# Magnetic equivalence and composite spins in NMR

## Premises and claim

Consider $n$ spin-½ nuclei $\mathbf I_1,\dots,\mathbf I_n$, called the group, and finitely many outside spins $\mathbf S_k$. Spin operators are dimensionless, $I_\pm=I_x\pm iI_y$, and the Hamiltonian is divided by Planck's constant $h$, so it is measured in hertz. Each spin has a Zeeman term $\nu I_z$, whose signed frequency $\nu$ includes the chemical shift. Couplings are isotropic, and relaxation is omitted.

The group is **magnetically equivalent** if its members share one frequency $\nu_A$ and each outside spin $k$ has the same coupling $J_k$ to every member. The couplings $J_{ij}$ inside the group are arbitrary. With the total spin $\mathbf F=\sum_i\mathbf I_i$, the Hamiltonian is $H=H_0+H_{\rm in}$, where

$$H_0=\nu_AF_z+\sum_kJ_k\,\mathbf F\cdot\mathbf S_k+H_{\rm out},\qquad H_{\rm in}=\sum_{i<j}J_{ij}\,\mathbf I_i\cdot\mathbf I_j. \tag{1}$$

Here $H_{\rm out}$ acts on the outside spins. The detected operator is $O_+=wF_++\sum_kw_kS_{k+}$, with real weights, and $O_-$ is its adjoint. All states receive the same statistical weight, which is the high-temperature limit. The **spectrum** is then defined as the set of lines at $E_a-E_b$ with strengths $|\langle a|O_+|b\rangle|^2$, where $a$ and $b$ label eigenstates of $H$. Strengths at the same frequency add.

Three statements are to be proved.

1. $H$ commutes with $\mathbf F^2$.
2. The spectrum is independent of the $J_{ij}$.
3. The spectrum is a sum of subspectra, in each of which one composite particle of spin $f=n/2,\ n/2-1,\dots$ (down to $0$ or $1/2$) replaces the group. The weights are

$$d_f=\binom{n}{n/2-f}-\binom{n}{n/2-f-1}, \tag{2}$$

with $\binom{n}{-1}=0$.

The symbols $H_0^{(f)}$ and $O_\pm^{(f)}$ denote $H_0$ and $O_\pm$ with $\mathbf F$ replaced by the standard spin-$f$ matrices $\mathbf F^{(f)}$. They define the subspectrum for spin $f$.

## Route 1: rotational invariance and eigenstates

### The conserved quantity

> **Predict.** A scalar product is unchanged when both vectors are rotated together. What does this imply for the commutator of $\mathbf F$ with $H_{\rm in}$?

Spins other than $i$ and $j$ commute with $\mathbf I_i\cdot\mathbf I_j$. For the remaining two, the relations $[I_a,I_b]=i\sum_c\epsilon_{abc}I_c$ between Cartesian components give

$$[F_a,\mathbf I_i\cdot\mathbf I_j]=i\sum_{b,c}\epsilon_{abc}\,(I_{ic}I_{jb}+I_{ib}I_{jc})=0,$$

because the bracket is symmetric in $b,c$ while $\epsilon_{abc}$ is antisymmetric. Thus $H_{\rm in}$ commutes with every component of $\mathbf F$, and hence with $\mathbf F^2$. By (1), the group enters $H_0$ through the components of $\mathbf F$, each of which commutes with $\mathbf F^2$. Therefore $[H,\mathbf F^2]=0$, which is statement 1.

### Counting the ladders

By the theory of angular momentum, the $2^n$ states of the group split into ladders $|f,m\rangle$ with $m=-f,\dots,f$, where $\mathbf F^2=f(f+1)$ and $F_z=m$.

> **Predict.** How many product states have $F_z=m$? How can you extract from that count the number of ladders whose top rung is $m=f$?

A product state with $F_z=m$ has $n/2-m$ spins down, so there are $\Omega(m)=\binom{n}{n/2-m}$ of them. Each ladder with $f\ge|m|$ contributes one state with this $m$. Thus $\Omega(f)$ counts the ladders of spin $f$ or higher, and $\Omega(f+1)$ counts those of spin higher than $f$. The number with spin $f$ is

$$\Omega(f)-\Omega(f+1)=d_f.$$

Two spins give one ladder each of spin $1$ and $0$. Three spins give one of spin $3/2$ and two of spin $1/2$.

### The internal energy of a ladder

> **Predict.** With unequal $J_{ij}$, the operator $H_{\rm in}$ can mix ladders of equal $f$. Can it give different energies to the rungs of a ladder?

The top rungs of spin $f$ span the $d_f$-dimensional space of states that have $F_z=f$ and are annihilated by $F_+$. Since $H_{\rm in}$ commutes with $F_z$ and $F_+$, it maps this space into itself. It is Hermitian, so the space has an orthonormal basis $|f,f,\lambda\rangle$, $\lambda=1,\dots,d_f$, with eigenvalues $\kappa_{f\lambda}$.

Build a ladder from each of these states by applying $F_-$ repeatedly and normalising. Because $H_{\rm in}$ commutes with $F_-$,

$$H_{\rm in}|f,m,\lambda\rangle=\kappa_{f\lambda}|f,m,\lambda\rangle$$

for every $m$. All rungs of a ladder therefore have the same internal energy. In this basis $\mathbf F$ is diagonal in $f$ and $\lambda$, and within each ladder it is the matrix $\mathbf F^{(f)}$.

### The lines

> **Predict.** The energies still contain the $J_{ij}$, through $\kappa_{f\lambda}$. Which selection rule removes them from the spectrum?

Combine one ladder with all states of the outside spins. Both $H$ and $O_+$ map this subspace into itself, and on it

$$H=H_0^{(f)}+\kappa_{f\lambda},\qquad O_+=O_+^{(f)}.$$

A transition thus conserves $f$ and $\lambda$. If $H_0^{(f)}$ has eigenvalues $\varepsilon_a$, the lines lie at

$$(\varepsilon_a+\kappa_{f\lambda})-(\varepsilon_b+\kappa_{f\lambda})=\varepsilon_a-\varepsilon_b.$$

Adding a constant leaves the eigenvectors unchanged, so the strengths are also free of the $J_{ij}$. This is statement 2. The $d_f$ ladders of spin $f$ give identical subspectra, which is statement 3.

## Route 2: permutations and traces in the time domain

Define the correlation function

$$C(t)=\operatorname{Tr}\left[O_-\,e^{2\pi iHt}\,O_+\,e^{-2\pi iHt}\right]=\sum_{a,b}|\langle a|O_+|b\rangle|^2e^{2\pi i(E_a-E_b)t}. \tag{3}$$

Exponentials of distinct frequencies are linearly independent, so $C(t)$ determines the spectrum. The trace can be evaluated in any basis.

### Couplings as exchanges

Let $P_{ij}$ exchange the states of spins $i$ and $j$. Applying both sides to the four product states of the pair verifies Dirac's identity,

$$\mathbf I_i\cdot\mathbf I_j=\tfrac12P_{ij}-\tfrac14. \tag{4}$$

> **Predict.** What does exchanging two members of the group do to $H_0$ and $O_+$? What then becomes of $H_{\rm in}$ in (3)?

An exchange reorders the terms of $\mathbf F=\sum_i\mathbf I_i$, so it leaves $H_0$ and $O_+$ unchanged. By (4), $H_{\rm in}$ is a linear combination of exchanges and the identity, so it commutes with both. The exponential factorises, and

$$e^{2\pi iHt}O_+e^{-2\pi iHt}=e^{2\pi iH_0t}\left(e^{2\pi iH_{\rm in}t}O_+e^{-2\pi iH_{\rm in}t}\right)e^{-2\pi iH_0t}=e^{2\pi iH_0t}O_+e^{-2\pi iH_0t}.$$

No $J_{ij}$ remains in $C(t)$, which proves statement 2.

Squaring $\mathbf F$ and using (4) gives

$$\mathbf F^2=\frac{n(4-n)}4+\sum_{i<j}P_{ij}.$$

Each term commutes with $H_0$. Conjugation by any exchange permutes the pairs $(i,j)$ among themselves, so the whole sum also commutes with $H_{\rm in}$. This proves statement 1.

### Reduction to products of spin components

Expand (3), with $H_0$ in place of $H$, in powers of $t$. The series converges because the matrices are finite. Each term is a sum of products of two traces: one over the outside spins, and one over the group of the form $\operatorname{Tr}(F_{a_1}\cdots F_{a_r})$.

> **Predict.** Which single function generates all these group traces by differentiation and also factorises over the $n$ spins?

Take the trace of a product of rotations,

$$U=e^{-is_1F_{a_1}}\cdots e^{-is_rF_{a_r}}.$$

Differentiating once with respect to each real parameter $s_1,\dots,s_r$ at zero gives $(-i)^rF_{a_1}\cdots F_{a_r}$. Operators of different spins commute, so $U=u\otimes\cdots\otimes u$, where $u$ is the same product for one spin ½. The matrix $u$ lies in SU(2) and has eigenvalues $q$ and $q^{-1}$ with $|q|=1$. Hence

$$\operatorname{Tr}U=(q+q^{-1})^n.$$

The same product built from $\mathbf F^{(f)}$ represents $u$ for spin $f$. Since $u$ is conjugate to a rotation about $z$, its trace in that representation is the character

$$\chi_f=\sum_{m=-f}^fq^{2m}=\frac{q^{2f+1}-q^{-2f-1}}{q-q^{-1}}.$$

### The weights as polynomial coefficients

> **Predict.** By what should you multiply $(q+q^{-1})^n$ so that its expansion in characters can be read off?

Multiply by the denominator $q-q^{-1}$. The product changes sign under $q\to q^{-1}$, and its powers run from $q^{n+1}$ to $q^{-n-1}$ in steps of two. It therefore has the form

$$(q-q^{-1})(q+q^{-1})^n=\sum_fc_f\,(q^{2f+1}-q^{-2f-1}).$$

Here $c_f$ is the coefficient of $q^{2f}$ in $(q+q^{-1})^n$ minus that of $q^{2f+2}$. The binomial terms are $\binom nkq^{n-2k}$, so these two coefficients have $k=n/2-f$ and $k=n/2-f-1$. Thus $c_f=d_f$, and $\operatorname{Tr}U=\sum_fd_f\chi_f$ for all values of the parameters. Differentiation gives

$$\operatorname{Tr}(F_{a_1}\cdots F_{a_r})=\sum_fd_f\operatorname{Tr}\left(F^{(f)}_{a_1}\cdots F^{(f)}_{a_r}\right).$$

The weights are the same for every product, so the series can be summed again:

$$C(t)=\sum_fd_f\,C^{(f)}(t),$$

where $C^{(f)}$ is (3) built from $H_0^{(f)}$ and $O_\pm^{(f)}$. This is statement 3.

## CH₂F₂ as an A₂X₂ system

Assume a model of CH₂F₂ with a spinless carbon at the origin, two protons $\mathbf I_1,\mathbf I_2$ at $(\pm x_0,0,z_0)$, and two spin-½ fluorine nuclei $\mathbf S_1,\mathbf S_2$ at $(0,\pm y_0,-z_1)$. Let the shifts and couplings respect the $C_{2v}$ symmetry of this arrangement.

> **Predict.** How many different H–F couplings does the symmetry allow?

The reflection $x\to-x$ exchanges the protons and fixes each fluorine. The reflection $y\to-y$ exchanges the fluorines and fixes each proton. All four H–F couplings therefore have one value $J$, and both pairs are magnetically equivalent. With $\mathbf G=\mathbf S_1+\mathbf S_2$,

$$H=\nu_AF_z+\nu_XG_z+J\,\mathbf F\cdot\mathbf G+J_A\,\mathbf I_1\cdot\mathbf I_2+J_X\,\mathbf S_1\cdot\mathbf S_2.$$

Applying the result to each pair removes $J_A$ and $J_X$. Four subspectra remain, with composite spins $(f,g)=(1,1),(1,0),(0,1),(0,0)$, each of weight $1$.

From here on, take the weak-coupling limit as a premise: $|\nu_A-\nu_X|$ far exceeds all couplings, and each A–X scalar product is replaced by its $zz$ part. Detect the protons, with $O_+=F_+$.

> **Predict.** Which subspectra contribute, and with what strengths?

Those with $f=0$ are silent, because $F_+$ annihilates a singlet. For $f=1$, each of the two steps $m\to m+1$ has strength $f(f+1)-m(m+1)=2$ and frequency $\nu_A+Jm'$, where $m'$ is the value of $G_z$. The $(1,1)$ subspectrum thus has three lines of strength $4$, and $(1,0)$ adds strength $4$ at $\nu_A$.

The sum is a triplet with strengths $4:8:4$. For an assumed $J$ of 50 Hz, the model's outer lines lie 50 Hz on either side of $\nu_A$, whatever $J_A$ and $J_X$ are.

## AA′XX′: equal shifts with unequal couplings

Now let the couplings of $\mathbf I_1$ to $\mathbf S_1$ and of $\mathbf I_2$ to $\mathbf S_2$ be $J$, and let the two cross couplings be $J'$. Define

$$N=J+J',\quad L=J-J',\quad \mathbf D=\mathbf I_1-\mathbf I_2,\quad \Delta=S_{1z}-S_{2z}.$$

The weak-coupling Hamiltonian becomes

$$H=\nu_AF_z+\nu_XG_z+\tfrac N2F_zG_z+\tfrac L2D_z\Delta+J_A\,\mathbf I_1\cdot\mathbf I_2+J_X\,\mathbf S_1\cdot\mathbf S_2.$$

> **Predict.** Which term spoils the conservation of $\mathbf F^2$?

Let $P_A$ and $P_X$ be the exchanges within the two pairs. Then $\mathbf F^2=1+P_A$, and $P_A$ anticommutes with $\mathbf D$. Consequently

$$[H,\mathbf F^2]=L\,D_z\Delta P_A,$$

which is nonzero for $L\ne0$.

### By eigenstates

Write $t_m$ for the triplet states of a pair, with $t_0$ and the singlet $s$ equal to $(\uparrow\downarrow\pm\downarrow\uparrow)/\sqrt2$, and list the A pair first. The operators $D_z$ and $\Delta$ each interchange $t_0$ and $s$ of their own pair and annihilate $t_{\pm1}$.

When the X pair is in $t_{\pm1}$, the $L$ term vanishes, leaving lines at $\nu_A\pm N/2$ of strength $4$ each. The $L$ term mixes $|t_0t_0\rangle$ with $|ss\rangle$, and $|t_0s\rangle$ with $|st_0\rangle$. Measured from the diagonal element of its first state, each block is

$$\begin{pmatrix}0&L/2\\L/2&-Q\end{pmatrix},$$

with $Q=J_A+J_X$ for the first block and $Q=J_A-J_X$ for the second. With $R=\sqrt{Q^2+L^2}$, the eigenvalues are $(-Q\pm R)/2$, and the first state has weight $(1\pm Q/R)/2$ in the corresponding eigenvector.

The operator $F_+$ links the first state, with squared matrix element $2$, to the two unmixed states that have the same X part and the A pair in $t_{\pm1}$. Their energies on the same scale are $\pm\nu_A$. Each block therefore gives four lines:

$$\nu_A\pm\frac{R-Q}2\ \text{ of strength }1+\frac QR,\qquad \nu_A\pm\frac{R+Q}2\ \text{ of strength }1-\frac QR. \tag{5}$$

> **Predict.** How does $J_A$ disappear from (5) as $L\to0$?

At fixed $Q\neq0$, $R$ tends to $|Q|$. The lines at $\nu_A\pm Q$ lose their strength and the others merge at $\nu_A$, restoring the $4:8:4$ triplet.

For a model with assumed values $J$ = 70 Hz, $J'$ = 30 Hz and $J_X$ = 10 Hz, the lines at $\nu_A\pm N/2$ have offsets of ±50.0 Hz. Two assumed values of $J_A$ give the following offsets from (5).

| $J_A$ (Hz) | $Q$ (Hz) | Inner offset (Hz) | Strength | Outer offset (Hz) | Strength |
|---|---|---|---|---|---|
| 20 | 30 | ±10.0 | 1.60 | ±40.0 | 0.40 |
| 20 | 10 | ±15.6 | 1.24 | ±25.6 | 0.76 |
| 50 | 60 | ±6.1 | 1.83 | ±66.1 | 0.17 |
| 50 | 40 | ±8.3 | 1.71 | ±48.3 | 0.29 |

### By traces

Set $B_0=F_+$ and $B_{r+1}=[H,B_r]-\nu_AB_r$. Each step multiplies a matrix element by the offset of its line from $\nu_A$. The strength-weighted mean of the fourth power of the offset is therefore $\mu_4=\operatorname{Tr}(B_2^\dagger B_2)/16$, where $16=\operatorname{Tr}(F_-F_+)$ is the total strength.

> **Predict.** Does $J_A$ first appear in $B_1$ or in $B_2$?

It first appears in $B_2$, because $P_A$ commutes with $F_+$ but anticommutes with $D_+$. Using (4), $[D_z,F_+]=D_+$, $[D_z,D_+]=F_+$ and $G_z\Delta=0$, one finds

$$B_1=\tfrac N2G_zF_++\tfrac L2\Delta D_+,$$

$$B_2=\tfrac14(N^2G_z^2+L^2\Delta^2)F_++\tfrac L2(J_AP_A+J_XP_X)\Delta D_+.$$

The two parts of $B_2$ are even and odd under conjugation by $P_A$, so their cross trace vanishes. On the X pair, $G_z^2$ and $\Delta^2$ are orthogonal projectors of trace $2$, and $\operatorname{Tr}(P_X\Delta^2)=0$. On the A pair, $\operatorname{Tr}(F_-F_+)=\operatorname{Tr}(D_-D_+)=4$. Hence

$$\mu_4=\frac{N^4+L^4}{32}+\frac{L^2(J_A^2+J_X^2)}8.$$

Summing over (5) and the lines at $\nu_A\pm N/2$ gives the same expression. For $L\ne0$ the spectrum therefore depends on $J_A$, the coupling $J(AA')$.

Compared with the A₂X₂ triplet of the same $N$, whose lines stay at offsets of $0$ and ±50.0 Hz, the AA′XX′ spectrum keeps the lines at $\nu_A\pm N/2$ but replaces the central one by four pairs that move with $J_A$. The plot shows their positive offsets from (5) for $J$ = 70 Hz, $J'$ = 30 Hz and $J_X$ = 10 Hz. As $J_A$ grows beyond $J_X$, the inner lines approach $\nu_A$, while the outer lines move away and, by (5), lose their strength.

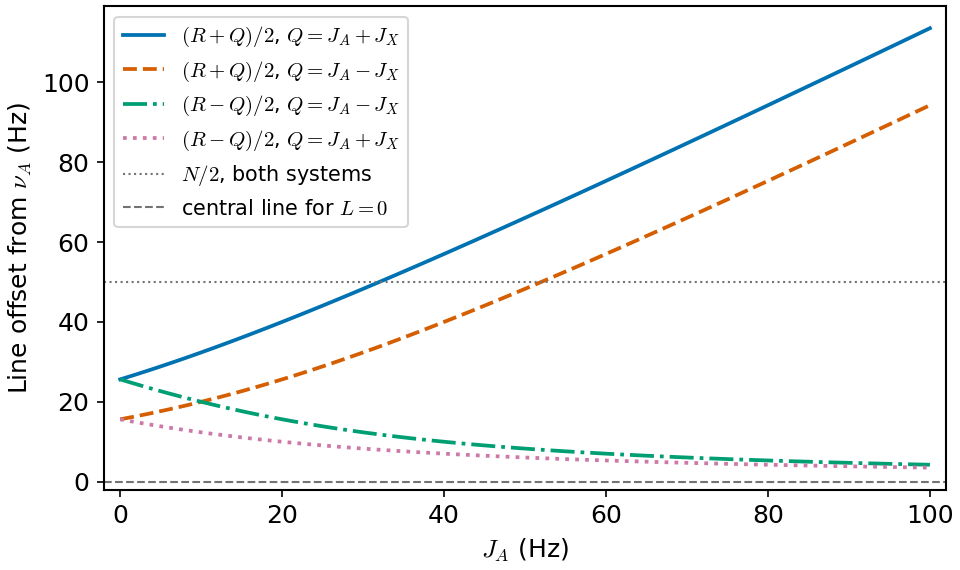

## What each route assumes

**Both routes** assume that the group enters $H_0$ and $O_+$ through $\mathbf F$. Equal shifts, equal couplings to each outside spin and equal detection weights secure this. Neither proof of statements 1–3 uses weak coupling or equality of the $J_{ij}$.

Both also assume isotropic coupling inside the group. For an isolated pair, an added term $bI_{1z}I_{2z}$ shifts $t_{\pm1}$ by $b/4$ and $t_0$ by $-b/4$. The lines then lie at $\nu_A\pm b/2$, so this internal coupling is visible.

**Route 1** assumes that $H_{\rm in}$ is Hermitian and invariant under joint rotation of the group, and it uses the ladder structure of angular momentum. Spin ½ enters in the count $\Omega(m)$. For other spins the proof stands with $d_f=\Omega(f)-\Omega(f+1)$ and the appropriate count.

**Route 2** assumes that $H_{\rm in}$ is a combination of permutations that leave $H_0$ and $O_+$ unchanged, and it uses the characters of SU(2). Spin ½ enters twice, in Dirac's identity and in the single-spin trace $q+q^{-1}$. Equal statistical weights enter at the start, through the unweighted trace (3). This route constructs no eigenstates: it obtains $d_f$ as a polynomial coefficient, which equals the number of ladders counted in Route 1.